# The SU(N) Kondo Fermi liquid: phase shift, Wilson ratio and thermopower

## Model and conventions

I take an impurity with $N$ degenerate orbitals, or flavours, $a=1,\dots,N$, which together hold a fixed number $m$ of electrons, $1\le m\le N-1$. Each flavour couples to its own conduction channel. I unfold each channel into a right-moving field $\psi_a(x)$ of velocity $v$ on a ring of length $L$, with the impurity at $x=0$. The band is wide and linear, its density of states per flavour is $\nu=L/(2\pi\hbar v)$, and I let $L\to\infty$ at the end. Energies $\varepsilon$ are counted from the Fermi level, and the electron's charge is $-e$ with $e>0$.

With $f_a$ annihilating an impurity electron, the Coqblin–Schrieffer Hamiltonian is

$$H=-i\hbar v\sum_a\int\psi_a^\dagger\,\partial_x\psi_a\,dx+J_K\sum_{a,b}\Big(f_a^\dagger f_b-\frac mN\delta_{ab}\Big)\psi_b^\dagger(0)\psi_a(0),\qquad J_K>0. \tag{1}$$

Subtracting $m/N$ makes the impurity operator traceless, so (1) contains no potential scattering. I assume that the impurity is fully screened into an SU($N$) singlet, and I work to lowest order in temperature, field and $\varepsilon$.

The bare ring has heat capacity $\gamma_0T$ with $\gamma_0=\pi^2k_B^2N\nu/3$. One impurity adds $\gamma T$. The total electron number of each flavour, band plus impurity, is conserved, so I can give each flavour a chemical potential $\mu_a$. The number of flavour $a$ then changes by $\nu\mu_a+\Delta N_a$, where $\Delta N_a$ is the impurity's contribution. I define a charge response by $\Delta N_a=\chi_c\,\mu$ when all $\mu_a=\mu$, and a flavour response by $\Delta N_a=\chi_f\,\mu_a$ when $\sum_a\mu_a=0$.

For a multiplet of angular momentum $J$, with $N=2J+1$ and projections $M_a$, I let a field $B$ act on band and impurity with the same factor $g_J$. It sets $\mu_a=-g_J\mu_BM_aB$, which sums to zero. Since $\sum_aM_a^2=NJ(J+1)/3$, the impurity's moment per unit field is $\chi=(g_J\mu_B)^2NJ(J+1)\chi_f/3$. The Wilson ratio is

$$R=\frac{\chi_f/\nu}{\gamma/\gamma_0}=\frac{\pi^2k_B^2N\chi_f}{3\gamma}=\frac{\pi^2k_B^2}{(g_J\mu_B)^2J(J+1)}\,\frac{\chi}{\gamma}. \tag{2}$$

## Transport in terms of the scattering amplitude

Let $s(\varepsilon)$ be the elastic amplitude, the factor by which passage through the impurity multiplies the component $e^{-i\varepsilon t/\hbar}$ of the one-electron correlator. Both routes will give it the form

$$s(\varepsilon)=e^{2i\delta_0}\,(1+2i\alpha\varepsilon) \tag{3}$$

to first order in $\varepsilon$ and $k_BT$. By the optical theorem the total scattering rate is proportional to

$$A(\varepsilon)=\tfrac12\,[1-\operatorname{Re}s(\varepsilon)]=\sin^2\delta_0\,(1+2\alpha\varepsilon\cot\delta_0). \tag{4}$$

I take $\alpha k_BT\ll\sin\delta_0$, so that the second term is a small correction within the thermal window.

I consider two geometries. In the **alloy**, dilute impurities scatter independently and are the sole source of resistance. I use the Boltzmann equation with a relaxation time proportional to $1/A$, and with host velocity and density of states independent of energy. The transport weight is then $W=1/A$.

In the **series** geometry one impurity connects two leads through equal, flavour-conserving couplings. The odd combination of the leads decouples, and the even one is $\psi_a$. The Meir–Wingreen formula for proportional couplings then gives the weight $W=A$ and the conductance $G=N(e^2/h)\int A\,(-n_F')\,d\varepsilon$, where $n_F$ is the Fermi function.

I define the thermopower $S$ as electric field over temperature gradient at zero current. In either geometry, linear response gives

$$S=-\frac{1}{eT}\,\frac{\int\varepsilon\,W\,(-n_F')\,d\varepsilon}{\int W\,(-n_F')\,d\varepsilon}=-\frac{\pi^2k_B^2T}{3e}\,\frac{W'(0)}{W(0)}.$$

The second form uses the moments $1$, $0$ and $\pi^2(k_BT)^2/3$ of $-n_F'$. From (4), $W'/W=\mp2\alpha\cot\delta_0$, with the upper sign for the alloy. To leading order in $T$,

$$G=N\frac{e^2}{h}\sin^2\delta_0,\qquad S_{\rm alloy}=-S_{\rm series}=\frac{2\pi^2k_B^2T}{3e}\,\alpha\cot\delta_0. \tag{5}$$

Each route therefore has to supply $\delta_0$, the relation between $\alpha$ and $\gamma$, and the relation between $\chi_f$ and $\gamma$.

## Route 1: quasiparticle phase shifts

### The phase at the Fermi level

I assume that the screened impurity has no internal degree of freedom left, and that the low-lying states are those of fermionic quasiparticles which acquire a phase $e^{2i\delta_a}$ at $x=0$. The singlet treats all flavours alike, so they share one value $\delta_0$ at the Fermi level.

I regard (1) as the fixed-valence limit of an Anderson impurity. In a wide band the Friedel sum rule equates the impurity occupation to the sum of the phase shifts divided by $\pi$. Thus $m=N\delta_0/\pi$, or

$$\delta_0=\frac{\pi m}{N}. \tag{6}$$

### The expansion about the ground state

The phase shift of a quasiparticle depends on its energy and on the other quasiparticles present. I assume that this dependence is analytic and that the interaction is a contact interaction at the impurity. Let $n_b$ be the number of quasiparticles of flavour $b$ in excess of the ground state. To first order,

$$\delta_a(\varepsilon)=\delta_0+\alpha\varepsilon-\phi\sum_{b\ne a}n_b. \tag{7}$$

The term $b=a$ is absent because the Pauli principle removes a contact interaction between fermions of the same flavour. SU($N$) symmetry makes $\phi$ the same for all other pairs. A quasiparticle spread over the ring has a density proportional to $1/L$ at the impurity, so $\phi\propto1/L$ and the product $\phi\nu$ stays finite as $L\to\infty$.

The wavefunction must be single-valued on the ring, which requires $\varepsilon L/(\hbar v)+2\delta_a(\varepsilon)=2\pi\ell$ with integer $\ell$. Dividing by $2\pi$, I get

$$\ell=\nu\varepsilon+\frac{\delta_a(\varepsilon)}{\pi}. \tag{8}$$

This equation counts the levels of flavour $a$ up to the energy $\varepsilon$.

### Heat capacity

At $\mu_a=0$ the thermal change of the Fermi function is odd in $\varepsilon$. Heating therefore leaves every $n_b$ at zero, and the $\phi$ term of (7) does not move the levels. The entropy is that of free fermions whose level density, from (8), is $\nu+\alpha/\pi$ per flavour. The impurity's share of the heat capacity coefficient is

$$\gamma=\frac{\pi^2k_B^2}{3}\,N\,\frac{\alpha}{\pi}=\frac{\pi k_B^2N\alpha}{3}. \tag{9}$$

### Charge and flavour responses

Now I fill flavour $a$ up to $\mu_a$. By (8) its number changes by $\nu\mu_a+[\delta_a(\mu_a)-\delta_0]/\pi$. In (7) I may put $n_b=\nu\mu_b$, because the remainder of $n_b$ stays finite as $L\to\infty$ while $\phi$ vanishes. This gives

$$\Delta N_a=\frac1\pi\Big(\alpha\,\mu_a-\phi\nu\sum_{b\ne a}\mu_b\Big). \tag{10}$$

For equal potentials the sum is $(N-1)\mu$. For potentials that add to zero it is $-\mu_a$. Hence

$$\chi_c=\frac{\alpha-(N-1)\phi\nu}{\pi},\qquad\chi_f=\frac{\alpha+\phi\nu}{\pi}. \tag{11}$$

### Frozen charge

A common shift of all $\mu_a$ leaves $m$ electrons on the impurity. In a wide linear band it merely relabels the band energies, so the sum rule (6) holds again at the new Fermi level. Therefore $\chi_c=0$, and (11) gives

$$\phi\nu=\frac{\alpha}{N-1}. \tag{12}$$

Inserting (9) and (11) into (2), I find

$$R=\frac{\pi\chi_f}{\alpha}=1+\frac{\phi\nu}{\alpha}=\frac{N}{N-1}. \tag{13}$$

### Conductance and thermopower

Linear response requires the amplitude in equilibrium, where $n_b=0$. Real collisions caused by the contact interaction have a phase space of second order in $\varepsilon$ and $k_BT$. To first order, then, $s=e^{2i(\delta_0+\alpha\varepsilon)}$, which is (3). I insert (6) and $\alpha=3\gamma/(\pi k_B^2N)$ from (9) into (5):

$$G=N\frac{e^2}{h}\sin^2\frac{\pi m}{N},\qquad S_{\rm alloy}=-S_{\rm series}=\frac{2\pi\gamma T}{Ne}\cot\frac{\pi m}{N}. \tag{14}$$

## Route 2: bosons and a time delay

### Separating charge from flavour

I start again from (1), this time without quasiparticles. Bosonisation writes $\psi_a\propto e^{i\theta_a}$, apart from Klein factors that make different flavours anticommute. The density is $\rho_a=\partial_x\theta_a/2\pi$, the commutator is $[\rho_b(y),\theta_a(x)]=i\delta_{ab}\,\delta(x-y)$, and the kinetic energy is

$$H_0=\frac{\hbar v}{4\pi}\sum_a\int(\partial_x\theta_a)^2\,dx=\pi\hbar v\sum_a\int\rho_a^2\,dx.$$

An orthogonal transformation separates one charge boson $\Theta_c$ from $N-1$ flavour bosons $\boldsymbol\Theta=(\Theta_1,\dots,\Theta_{N-1})$:

$$\theta_a=\frac{\Theta_c}{\sqrt N}+\mathbf w_a\cdot\boldsymbol\Theta,\qquad\sum_a\mathbf w_a=0,\qquad\mathbf w_a\cdot\mathbf w_b=\delta_{ab}-\frac1N. \tag{15}$$

The exchange terms with $a\ne b$ contain $e^{i(\theta_a-\theta_b)}$, from which $\Theta_c$ cancels. The terms with $a=b$ are $J_K\sum_a(f_a^\dagger f_a-m/N)\rho_a(0)$. Their coefficients add to zero because the impurity holds $m$ electrons, so $\Theta_c$ cancels here too. The charge boson is thus a free field for every $J_K$, and it passes the impurity unchanged.

### The phase at the fixed point

I assume that at the strong-coupling fixed point the flavour bosons are free again, with the impurity absorbed into constant jumps of the fields across $x=0$. Consider an impurity configuration with occupations $p_a$, each 0 or 1, and let its screening cloud hold $q_a$ extra electrons of flavour $a$.

Complete screening leaves no flavour imbalance, so $p_a+q_a$ is the same for all $a$. The charge boson has no jump, so $\sum_aq_a=0$. Together these conditions give

$$q_a=\frac mN-p_a.$$

Because $\partial_x\theta_a=2\pi\rho_a$, the field $\theta_a$ rises by $2\pi q_a$ across the cloud, and $\psi_a$ is multiplied by $e^{2\pi iq_a}$. The integer $p_a$ drops out of this factor, which is therefore the same for every flavour and every configuration:

$$e^{2i\delta_0}=e^{2\pi im/N}. \tag{16}$$

This fixes $\delta_0=\pi m/N$ modulo $\pi$, which suffices because (5) has period $\pi$ in $\delta_0$.

### The leading correction

Corrections to the fixed point are operators at $x=0$ that are SU($N$) singlets and do not contain $\Theta_c$. I assume that these operators are built from the SU($N$) currents of the free fields, the traceless parts of $\psi_a^\dagger\psi_b$. An operator of scaling dimension $d$ enters $s$ with the power $d-1$ of the energy, so I need the singlet of lowest dimension.

The currents have dimension 1 and belong to the adjoint representation, as do their derivatives, of dimension 2. The products of two currents have dimension 2 and contain one singlet. By the Sugawara identity this singlet is proportional to the flavour energy density $(\partial_x\boldsymbol\Theta)^2$.

Adding a multiple of the energy density near $x=0$ amounts to changing the velocity there. I spread the correction over a short interval and write

$$H_{\rm flavour}=\frac{\hbar}{4\pi}\int v(x)\,(\partial_x\boldsymbol\Theta)^2\,dx,\qquad\tau=\int\Big(\frac1{v(x)}-\frac1v\Big)dx, \tag{17}$$

with $v(x)=v$ outside that interval. The commutator gives the equation of motion $\partial_t\boldsymbol\Theta=-v(x)\,\partial_x\boldsymbol\Theta$. A flavour wave therefore keeps its shape and emerges later by the time $\tau$. Its round trip takes $L/v+\tau$, while that of a charge wave takes $L/v$.

### Heat capacity

A chiral boson with round-trip time $t_r$ has mode frequencies $2\pi\ell/t_r$, with $\ell=1,2,\dots$. For a long ring its thermal energy is

$$E=\frac{t_r}{2\pi}\int_0^\infty\frac{\hbar\omega\,d\omega}{e^{\hbar\omega/k_BT}-1}=\frac{\pi t_r(k_BT)^2}{12\hbar},$$

so its heat capacity is $\pi k_B^2Tt_r/(6\hbar)$. With $t_r=L/v$ for all $N$ bosons this reproduces $\gamma_0T$. The impurity lengthens the round trip of $N-1$ of them, which gives

$$\gamma=(N-1)\,\frac{\pi k_B^2\tau}{6\hbar}. \tag{18}$$

### Responses and Wilson ratio

Potentials with $\sum_a\mu_a=0$ act on the flavour bosons. I minimise $\sum_a\int[\pi\hbar v(x)\rho_a^2-\mu_a\rho_a]\,dx$ and obtain $\rho_a=\mu_a/[2\pi\hbar v(x)]$. Integrating around the ring gives the number $\mu_a(L/v+\tau)/(2\pi\hbar)$, whose first part is the bare $\nu\mu_a$. A common potential acts on the charge boson, which has no delay. Hence

$$\chi_f=\frac{\tau}{2\pi\hbar},\qquad\chi_c=0. \tag{19}$$

When I insert (18) and (19) into (2), $\tau$ cancels:

$$R=\frac{\pi^2k_B^2N}{3}\cdot\frac{\tau}{2\pi\hbar}\cdot\frac{6\hbar}{(N-1)\pi k_B^2\tau}=\frac{N}{N-1}.$$

### The electron amplitude

Take a point $x'$ before the impurity and a point $x$ after it, and put $u=t-(x-x')/v$. Without the impurity, $\langle\psi_a(x,t)\psi_a^\dagger(x',0)\rangle=D(u)/(2\pi iv)$, where

$$D(u)=\frac{\pi k_BT/\hbar}{\sinh[\pi k_BT(u-i0)/\hbar]}.$$

An exponential $e^{i\kappa\Theta}$ of one free boson has a correlator proportional to $D^{\kappa^2}$. By (15), the charge factor of the electron carries the exponent $1/N$, and the flavour factor carries $\mathbf w_a^2=1-1/N$. The impurity delays the flavour factor and supplies the phase (16). It thus replaces $D(u)$ by

$$e^{2i\delta_0}D(u)^{1/N}D(u-\tau)^{1-1/N}=e^{2i\delta_0}\Big[D(u)-\frac{N-1}{N}\,\tau\,D'(u)\Big]+O(\tau^2).$$

On a component $e^{-i\varepsilon u/\hbar}$ the derivative acts as $-i\varepsilon/\hbar$. The amplitude is therefore $s=e^{2i\delta_0}[1+i\varepsilon\tau(N-1)/(N\hbar)]$, with no term linear in $T$. This is (3), with

$$\alpha=\frac{N-1}{N}\,\frac{\tau}{2\hbar}. \tag{20}$$

### Conductance and thermopower

Equations (5) and (16) give $G=N(e^2/h)\sin^2(\pi m/N)$. For the thermopower I insert (20) into (5) and then use $(N-1)\tau/\hbar=6\gamma/(\pi k_B^2)$ from (18):

$$S_{\rm alloy}=\frac{\pi^2k_B^2T}{3e}\,\frac{(N-1)\tau}{N\hbar}\cot\frac{\pi m}{N}=\frac{2\pi\gamma T}{Ne}\cot\frac{\pi m}{N}.$$

Both results agree with (14).

To recover the interaction parameter, I split arbitrary potentials into their mean and a remainder that sums to zero. Equation (19) then gives

$$\frac{\partial\,\Delta N_a}{\partial\mu_b}=\frac{\tau}{2\pi\hbar}\Big(\delta_{ab}-\frac1N\Big). \tag{21}$$

In the notation of (10) the off-diagonal element is $-\phi\nu/\pi$. So $\phi\nu=\tau/(2N\hbar)$, which by (20) equals $\alpha/(N-1)$, as in (12).

## Values for a model Yb alloy and a model silicon dot

I model a Yb ion by a $J=7/2$ multiplet with one hole and no crystal-field splitting. Then $N=8$, and $m=7$ because $m$ counts electrons. Orbital angular momentum 3, spin $1/2$ and a spin $g$-factor of 2 give the Landé factor $g_J=8/7$. The results are

$$\delta_0=\frac{7\pi}{8},\qquad R=\frac87,\qquad\cot\delta_0=-(1+\sqrt2),\qquad S_{\rm alloy}=-\frac{\pi(1+\sqrt2)}{4}\,\frac{\gamma T}{e}.$$

For positive $\gamma$ the alloy's thermopower is negative. Replacing $m$ by $N-m$ leaves $R$ and $G$ unchanged and reverses $S$, so one electron in the same multiplet gives the opposite sign.

I assume a heat capacity coefficient of 200 mJ/(mol K²) per mole of impurities and take $T=$ 2 K. Equation (2) then gives $\chi=$ 0.0385 $\mu_B$ per tesla for each ion.

For the series geometry I take a model silicon quantum dot. I assume two degenerate valleys and two spin states, all conserved in tunnelling, so that the assumed number of flavours is $N=$ 4, and I assume $m=$ 1. I also assume $1/\alpha=$ 0.5 meV and take $T=$ 0.1 K. The entries below belong to these two models.

| Quantity | Yb alloy model | Silicon dot model |
|---|---|---|
| $\delta_0$ | $7\pi/8$ | $\pi/4$ |
| $R$ | 1.14 | 1.33 |
| $\alpha$ (1/eV) | 33.3 | 2000 |
| $\phi\nu$ (1/eV) | 4.76 | 667 |
| $\tau$ (ps) | 0.0501 | 3.51 |
| $\alpha k_BT/\sin\delta_0$ | 0.0150 | 0.0244 |
| $S$ (μV/K) | −7.86 | −9.77 |

The expansion parameter $\alpha k_BT/\sin\delta_0$ is below $1/20$ in both cases. The dot has $G=2e^2/h$, and a single model Yb ion placed in series would have $G=$ 1.17 $e^2/h$. The two thermopowers share a sign because the change of geometry and the change from one hole to one electron each reverse it.

Both reversals show in the plot: the thermopower passes through zero at half filling, $m=N/2$, and the two geometries mirror each other. The curves are (14) as a function of $m$, with $N=$ 8, $T=$ 2 K and the heat capacity coefficient held at the Yb model's 200 mJ/(mol K²). Only the integers $1\le m\le N-1$, marked on the alloy curve, are physical, and among them $|S|$ is largest for one electron or one hole, where it reaches 7.86 μV/K.

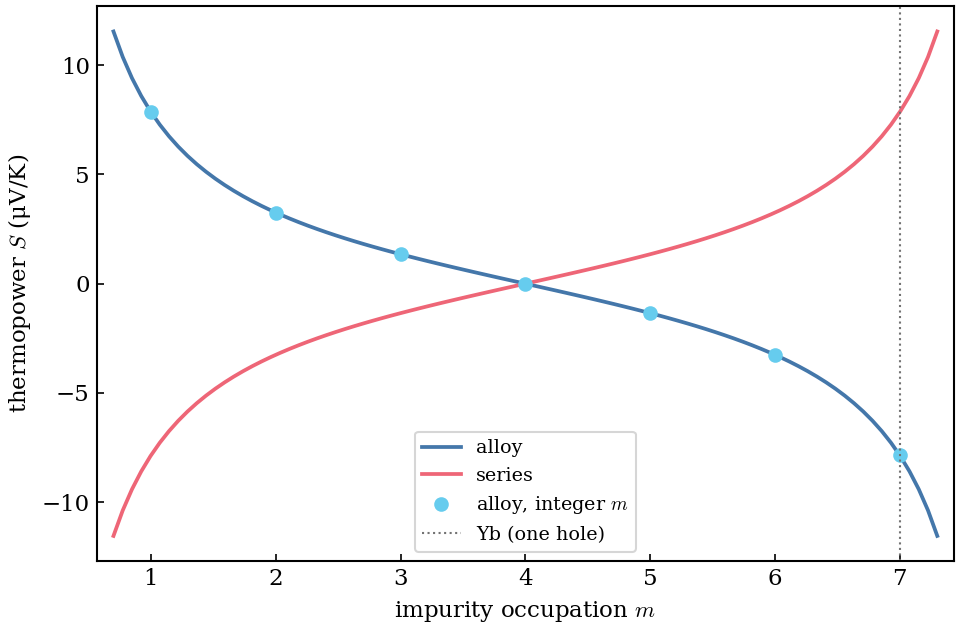

## What each route assumes

**Shared premises.** Both routes use $N$ degenerate, conserved flavours, a wide linear band without potential scattering, a fixed impurity occupation and complete screening. Both keep the lowest order in temperature, field and energy. Each leaves one parameter undetermined, $\alpha$ or $\tau$, which I trade for $\gamma$. The step from $s(\varepsilon)$ to $G$ and $S$ is common to both, so their agreement tests (3) and its coefficients but does not test the transport premises behind (5).

**Route 1** assumes fermionic quasiparticles whose phase shift is analytic in energy and occupations. It takes $\delta_0$ from the Friedel sum rule. It assumes a contact interaction, which removes the same-flavour term from (7) and makes the diagonal response in (10) equal to $\alpha/\pi$. Frozen charge is imposed as the separate condition $\chi_c=0$.

**Route 2** assumes that the fixed point consists of free bosons with constant jumps, and that its local operators are built from the SU($N$) currents. Frozen charge enters at the start, through the cancellation of $\Theta_c$ from the exchange term. This route makes no assumption about same-flavour interactions. It obtains $\alpha$ from the correlator and the diagonal response from an energy minimum, and (20) and (21) show that this response equals $\alpha/\pi$. It thereby derives a relation that route 1 builds in.

**The role of frozen charge.** If I drop $\chi_c=0$ in route 1, (11) gives $N\alpha/\pi=\chi_c+(N-1)\chi_f$, and so

$$R=\frac{N}{N-1+\chi_c/\chi_f}.$$

In route 2 the same change is a delay $\tau_c$ of the charge boson, with $\chi_c=\tau_c/(2\pi\hbar)$. It replaces $(N-1)\tau$ by $\tau_c+(N-1)\tau$ in both (18) and (20). This yields the same $R$ and leaves $\gamma=\pi k_B^2N\alpha/3$ intact. The relation $S_{\rm alloy}=(2\pi\gamma T/Ne)\cot\delta_0$ therefore holds in both routes without frozen charge, whereas $\phi\nu=\alpha/(N-1)$ and $R=N/(N-1)$ require it.